\section*{Margin comments on the free spectral range of an unbalanced Mach--Zehnder filter}

\paragraph{The line under comment.}
An unbalanced Mach--Zehnder filter divides light between two guides of the same cross-section, whose lengths differ by $\Delta L>0$, and recombines it. Near the vacuum wavelength $\lambda_0$, adjacent transmission peaks are separated in frequency and in wavelength by
\begin{equation}
F_0=\frac{c}{n_g\,\Delta L},\qquad
\Delta\lambda_0=\frac{\lambda_0^2}{n_g\,\Delta L},\qquad
n_g=n_{\rm eff}-\lambda\frac{dn_{\rm eff}}{d\lambda},
\label{eq:result}
\end{equation}
provided that the group index $n_g$ may be treated as constant from one peak to the next, and, for the wavelength form, that $\Delta\lambda_0$ is small against $\lambda_0$. The comments below locate the assumption of constant $n_g$, drop it, and derive the first correction.

The remaining premises are kept throughout. Each guide carries one mode without loss. The two couplers are identical, divide power equally, and have no frequency dependence. Here $\nu$ is the frequency, $c$ the vacuum speed of light, and a guided wave varies as $\exp[i(\beta z-2\pi\nu t)]$. The symbols $n_g$, $F_0$ and $\Delta\lambda_0$ without an argument are values at $\lambda_0$, with $\nu_0=c/\lambda_0$.

\paragraph{Comment 1, on ``peaks''.}
With the phase common to both arms removed, the filter multiplies the two input amplitudes by
\begin{equation}
U=\frac{1}{\sqrt2}\begin{pmatrix}1&i\\ i&1\end{pmatrix}
\begin{pmatrix}e^{i\varphi}&0\\0&1\end{pmatrix}
\frac{1}{\sqrt2}\begin{pmatrix}1&i\\ i&1\end{pmatrix},
\qquad \varphi=\beta\,\Delta L+\varphi_b .
\end{equation}
The bias $\varphi_b$ is a phase independent of frequency, set so that one peak lies exactly at $\lambda_0$. Light that enters the first port and leaves by the second has the amplitude $U_{21}=i(1+e^{i\varphi})/2$, hence the transmission
\begin{equation}
T=|U_{21}|^2=\cos^2\frac{\varphi}{2}.
\label{eq:T}
\end{equation}
The peaks are the frequencies at which $\varphi$ is a multiple of $2\pi$. If $\varphi$ rises steadily with $\nu$, each multiple is met once and in order, so that adjacent peaks differ by $2\pi$ in phase. Comment 2 shows that $n_g>0$ ensures this rise. The bias cancels in the phase difference between any two frequencies.

\paragraph{Comment 2, on ``group index''.}
The propagation constant is $\beta=2\pi\nu\,n_{\rm eff}/c$. A change of frequency alters both factors, $\nu$ and $n_{\rm eff}$. Since $\lambda=c/\nu$ gives $\nu\,d/d\nu=-\lambda\,d/d\lambda$,
\begin{equation}
\frac{d\varphi}{d\nu}
=\frac{2\pi\Delta L}{c}\left(n_{\rm eff}+\nu\frac{dn_{\rm eff}}{d\nu}\right)
=\frac{2\pi\Delta L}{c}\,n_g(\nu).
\label{eq:slope}
\end{equation}
The effective index, together with $\Delta L$ and the bias, fixes the phase itself, and with it the position of a peak. The group index fixes the rate at which the phase changes, and with it the distance to the next peak.

\paragraph{Comment 3, on the step from a slope to a spacing.}
Equation \eqref{eq:slope} is a statement about one frequency, whereas a spacing is a finite interval. Integration from a peak at $\nu_a$ to the next at $\nu_a+F$ gives
\begin{equation}
2\pi=\frac{2\pi\Delta L}{c}\int_{\nu_a}^{\nu_a+F}n_g(\nu)\,d\nu,
\qquad\text{so}\qquad
F=\frac{c}{\bar n_g\,\Delta L},
\label{eq:mean}
\end{equation}
where $\bar n_g$ is the average of $n_g$ over the interval, taken with equal weight in frequency. No approximation has been made beyond the stated premises. The assumption of constant group index enters here and consists in replacing $\bar n_g$ by $n_g(\nu_0)$.

The error of this replacement can be bounded before any expansion. Let $\nu_a=\nu_0$ and let $|dn_g/d\nu|\le G$ throughout the interval. Then $|n_g(\nu)-n_g(\nu_0)|\le G(\nu-\nu_0)$, and averaging gives $|\bar n_g-n_g|\le GF/2$. Because $F_0-F=F(\bar n_g-n_g)/n_g$,
\begin{equation}
|F-F_0|\le\frac{G\,F^2}{2\,n_g}.
\end{equation}
A small slope of the group index therefore suffices for a small error, whatever the slope of the effective index.

\paragraph{Comment 4, on the first correction.}
Let $\sigma=dn_g/d\lambda$ at $\lambda_0$. It is related to the dispersion parameter $D$, the derivative of group delay per length with respect to wavelength, by $\sigma=cD$. The slope in frequency is $dn_g/d\nu=-\lambda_0^2\sigma/c$. Keep the linear term of $n_g$ and put $\nu=\nu_0+yF_0$. Integration of \eqref{eq:slope} from $\nu_0$ gives
\begin{equation}
\frac{\varphi(\nu)-\varphi(\nu_0)}{2\pi}=y-\varepsilon y^2,
\qquad
\varepsilon=\frac{\lambda_0^2\,\sigma F_0}{2c\,n_g}
=\frac{\sigma\,\Delta\lambda_0}{2n_g}.
\label{eq:eps}
\end{equation}
The number $\varepsilon$ is the relative change of group index across half a peak spacing. The next peak above $\nu_0$ satisfies $y-\varepsilon y^2=1$. The root that tends to 1 as $\varepsilon\to0$ is
\begin{equation}
y=\frac{1-\sqrt{1-4\varepsilon}}{2\varepsilon}=1+\varepsilon+O(\varepsilon^2).
\end{equation}
For the next peak below, put $y=-s$, which gives $s+\varepsilon s^2=1$ and $s=1-\varepsilon+O(\varepsilon^2)$. The spacings on the high- and low-frequency sides of $\nu_0$ are thus
\begin{equation}
F_+=F_0(1+\varepsilon),\qquad F_-=F_0(1-\varepsilon)
\label{eq:Fpm}
\end{equation}
to first order. For $\sigma>0$ the group index falls towards higher frequency, and the peaks there stand further apart. Since $\Delta\lambda_0$ varies as $1/\Delta L$, doubling the length difference halves the relative correction and divides the absolute correction $\varepsilon F_0$ by four.

\paragraph{Comment 5, on the size for a silicon strip.}
Take a model of a silicon strip guide of 450 nm by 220 nm at $\lambda_0=$ 1550 nm, with $\Delta L=$ 100 $\mu$m. The cross-section is represented by three assumed parameters: $n_{\rm eff}=$ 2.35, $n_g=$ 4.3 and $\sigma=$ 0.15 per $\mu$m. The numbers that follow are results of this model.

Equation \eqref{eq:result} gives $F_0=$ 697.2 GHz and $\Delta\lambda_0=$ 5.587 nm. Had $n_{\rm eff}$ been put in place of $n_g$, the frequency spacing would have come out as 1276 GHz. The first correction has the relative size $\varepsilon=$ 97.5 parts per million, which is 67.9 MHz on one spacing. The two spacings on either side of $\nu_0$ differ by twice this amount, 136 MHz.

As $\sigma$ is assumed, it is useful to turn the question round. By \eqref{eq:eps}, a relative correction $\eta$ requires the slope $\sigma=2n_g\eta/\Delta\lambda_0$. For $\eta=$ 1 per cent this is 15.4 per $\mu$m, which is 103 times the assumed slope.

\paragraph{Comment 6, on where to evaluate the group index.}
The correction in \eqref{eq:Fpm} belongs to a choice, namely that $n_g$ is taken at one end of the interval. Take it instead at the middle frequency $\nu_c$ between two peaks, and write $n_g(\nu_c+s)=n_c+g s+\tfrac12 h s^2$. The average over the interval is
\begin{equation}
\bar n_g=\frac1F\int_{-F/2}^{F/2}\left(n_c+g s+\tfrac12 h s^2\right)ds
=n_c+\frac{hF^2}{24}.
\label{eq:mid}
\end{equation}
The linear term has cancelled. A measured frequency spacing $F$, inserted in $c/(F\Delta L)$, therefore yields the group index at the middle frequency up to a term in the curvature $h$. Assigning it to one of the peaks brings back the error of relative size $\varepsilon$.

The difference between neighbouring spacings does not depend on this choice. It gives the slope from three successive peaks:
\begin{equation}
\sigma=\frac{n_g}{\Delta\lambda_0}\,\frac{F_+-F_-}{F_0}
\end{equation}
to leading order.

\paragraph{Comment 7, on the wavelength form.}
The wavelength spacing needs a second step, because equal steps in $\nu$ are not equal steps in $\lambda$. For adjacent peaks at $\lambda_a<\lambda_b$, the frequency spacing is $F=c(\lambda_b-\lambda_a)/(\lambda_a\lambda_b)$. With \eqref{eq:mean} this becomes
\begin{equation}
\lambda_b-\lambda_a=\frac{\lambda_a\lambda_b}{\bar n_g\,\Delta L}.
\label{eq:lamexact}
\end{equation}
Two replacements lead from here to $\Delta\lambda_0$: $\bar n_g$ by $n_g$, and $\lambda_a\lambda_b$ by $\lambda_0^2$. Let
\begin{equation}
\delta=\frac{F_0}{\nu_0}=\frac{\Delta\lambda_0}{\lambda_0}.
\end{equation}
On the long-wavelength side of $\lambda_0$ the product is $\lambda_0^2(1+\delta)$ to first order, and on the short-wavelength side it is $\lambda_0^2(1-\delta)$. Together with \eqref{eq:Fpm},
\begin{equation}
\Delta\lambda_{\rm long}=\Delta\lambda_0(1+\delta-\varepsilon),\qquad
\Delta\lambda_{\rm short}=\Delta\lambda_0(1-\delta+\varepsilon).
\label{eq:lampm}
\end{equation}
In the model $\delta=$ 3600 parts per million, which exceeds $\varepsilon$ by a factor of 37.0. The two wavelength spacings are 5.607 nm and 5.568 nm. By \eqref{eq:lampm} their difference is $2(\delta-\varepsilon)\Delta\lambda_0$ to first order: the change of variable contributes $2\delta\,\Delta\lambda_0$, and the slope of the group index reduces this by $2\varepsilon\,\Delta\lambda_0$.

The two terms cancel to first order when $\varepsilon=\delta$, that is, when $\sigma=2n_g/\lambda_0$. This is the slope of a group index proportional to $\lambda^2$. For such an index $n_g\,d\nu$ is proportional to $d\lambda$, so that the peaks are evenly spaced in wavelength over the whole range in which the proportionality holds. A constant group index spaces them evenly in frequency.

\paragraph{Comment 8, on a false slope.}
Suppose that the group index is read from each wavelength spacing as $\lambda_0^2/(\Delta L\,\Delta\lambda)$, with the same $\lambda_0$ for both. By \eqref{eq:lampm} the long-wavelength interval returns $n_g(1-\delta+\varepsilon)$ and the short-wavelength interval returns $n_g(1+\delta-\varepsilon)$. The centres of the intervals are $\Delta\lambda_0$ apart to leading order. The apparent slope is
\begin{equation}
\sigma_{\rm app}=\frac{2n_g(\varepsilon-\delta)}{\Delta\lambda_0}
=\sigma-\frac{2n_g}{\lambda_0}.
\label{eq:false}
\end{equation}
In the model this equals −5.40 per $\mu$m, against the true 0.15 per $\mu$m. Even the sign is wrong. The error term $-2n_g/\lambda_0$ contains no $\Delta L$, so a longer path difference does not reduce it. The remedy is \eqref{eq:lamexact}: with the product $\lambda_a\lambda_b$ of the two peak wavelengths in place of $\lambda_0^2$, each interval returns its average $\bar n_g$.

\paragraph{Comment 9, on many spacings.}
Suppose that a filter grid is drawn by repeating $F_0$. Number the peaks by $N$, with $N=0$ at $\nu_0$ and $N$ increasing with frequency. Peak $N$ satisfies $y-\varepsilon y^2=N$, and to first order in $\varepsilon$
\begin{equation}
\nu_N=\nu_0+NF_0+N^2\varepsilon F_0 .
\label{eq:comb}
\end{equation}
The displacement from the even grid grows as the square of $N$ and has the same sign on both sides of $\nu_0$.

This can be compared with a model in which the effective index, rather than the group index, is given as a polynomial:
\begin{equation}
n_{\rm eff}(\lambda)=n_0+(n_0-n_g)\frac{\lambda-\lambda_0}{\lambda_0}
-\frac{\sigma}{2\lambda_0}(\lambda-\lambda_0)^2 ,
\end{equation}
where $n_0$ is the effective index at $\lambda_0$. Its group index and slope at $\lambda_0$ are $n_g$ and $\sigma$. With $\lambda=\lambda_0/(1+\delta y)$, the phase measured from $\nu_0$ is
\begin{equation}
\frac{\varphi-\varphi(\nu_0)}{2\pi}
=\Delta L\left(\frac{n_{\rm eff}}{\lambda}-\frac{n_0}{\lambda_0}\right)
=y-\frac{\varepsilon y^2}{1+\delta y}.
\label{eq:full}
\end{equation}
The value $n_0$ has dropped out, as Comment 2 requires. Setting the right-hand side equal to $N$ and solving for $y$ gives the peaks without expansion in $\varepsilon$ or $\delta$. The table lists the displacement $\nu_N-\nu_0-NF_0$ from both routes.

\begin{center}
\begin{tabular}{rcc}
$N$ & first order \eqref{eq:comb}, GHz & root of \eqref{eq:full}, GHz\\
\hline
$-8$ & 4.35 & 4.47\\
$-4$ & 1.09 & 1.10\\
$4$ & 1.09 & 1.07\\
$8$ & 4.35 & 4.23
\end{tabular}
\end{center}

The two columns differ by less than 5 per cent of the displacement. The difference between the rows for $N$ and $-N$ comes chiefly from the denominator $1+\delta y$ in \eqref{eq:full}.

The peak number $N$ is the horizontal coordinate of the figure, which shows the displacement $\nu_N-\nu_0-NF_0$ from both routes as continuous curves, with peaks at integer $N$, for $\lambda_0=$ 1550 nm, $\Delta L=$ 100 $\mu$m, $n_g=$ 4.3 and $\sigma=$ 0.15 per $\mu$m. The first-order parabola is symmetric about $N=0$, whereas the root of \eqref{eq:full} lies above it for negative $N$ and below it for positive $N$. The gap between the curves widens away from $\nu_0$.

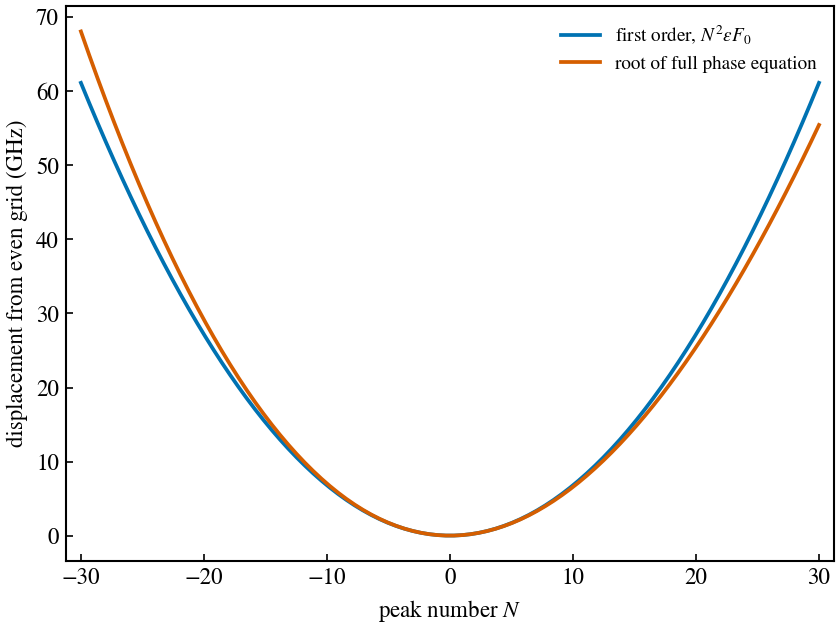

\paragraph{Comment 10, on what the displacement costs.}
Let a signal sit on the even grid at $\nu_0+NF_0$. With $n_g$ linear in frequency, \eqref{eq:eps} and \eqref{eq:T} give
\begin{equation}
T=\cos^2\!\left[\pi\left(N-\varepsilon N^2\right)\right].
\end{equation}
For integer $N$, where the even grid expects a peak, this is $\cos^2(\pi\varepsilon N^2)$. For half-integer $N$, where it expects a null, it is $\sin^2(\pi\varepsilon N^2)$. When $\pi\varepsilon N^2$ is small, the loss at an expected peak and the leakage at an expected null are both close to $(\pi\varepsilon N^2)^2$.

At $N=8$ the model loses 0.0384 per cent of the peak power. At $N=17/2$ the leakage is −33.1 dB relative to full transmission, where an even grid would predict complete extinction. The same phase error is thus a minute fraction of a transmitted channel, yet it sets a finite floor for a rejected one. For a permitted leakage $T_{\max}$ much smaller than 1, the even grid may be used as long as
\begin{equation}
N^2\le\frac{\sqrt{T_{\max}}}{\pi|\varepsilon|}
=\frac{2n_g^2\,\Delta L\,\sqrt{T_{\max}}}{\pi\,\lambda_0^2\,|\sigma|}.
\end{equation}
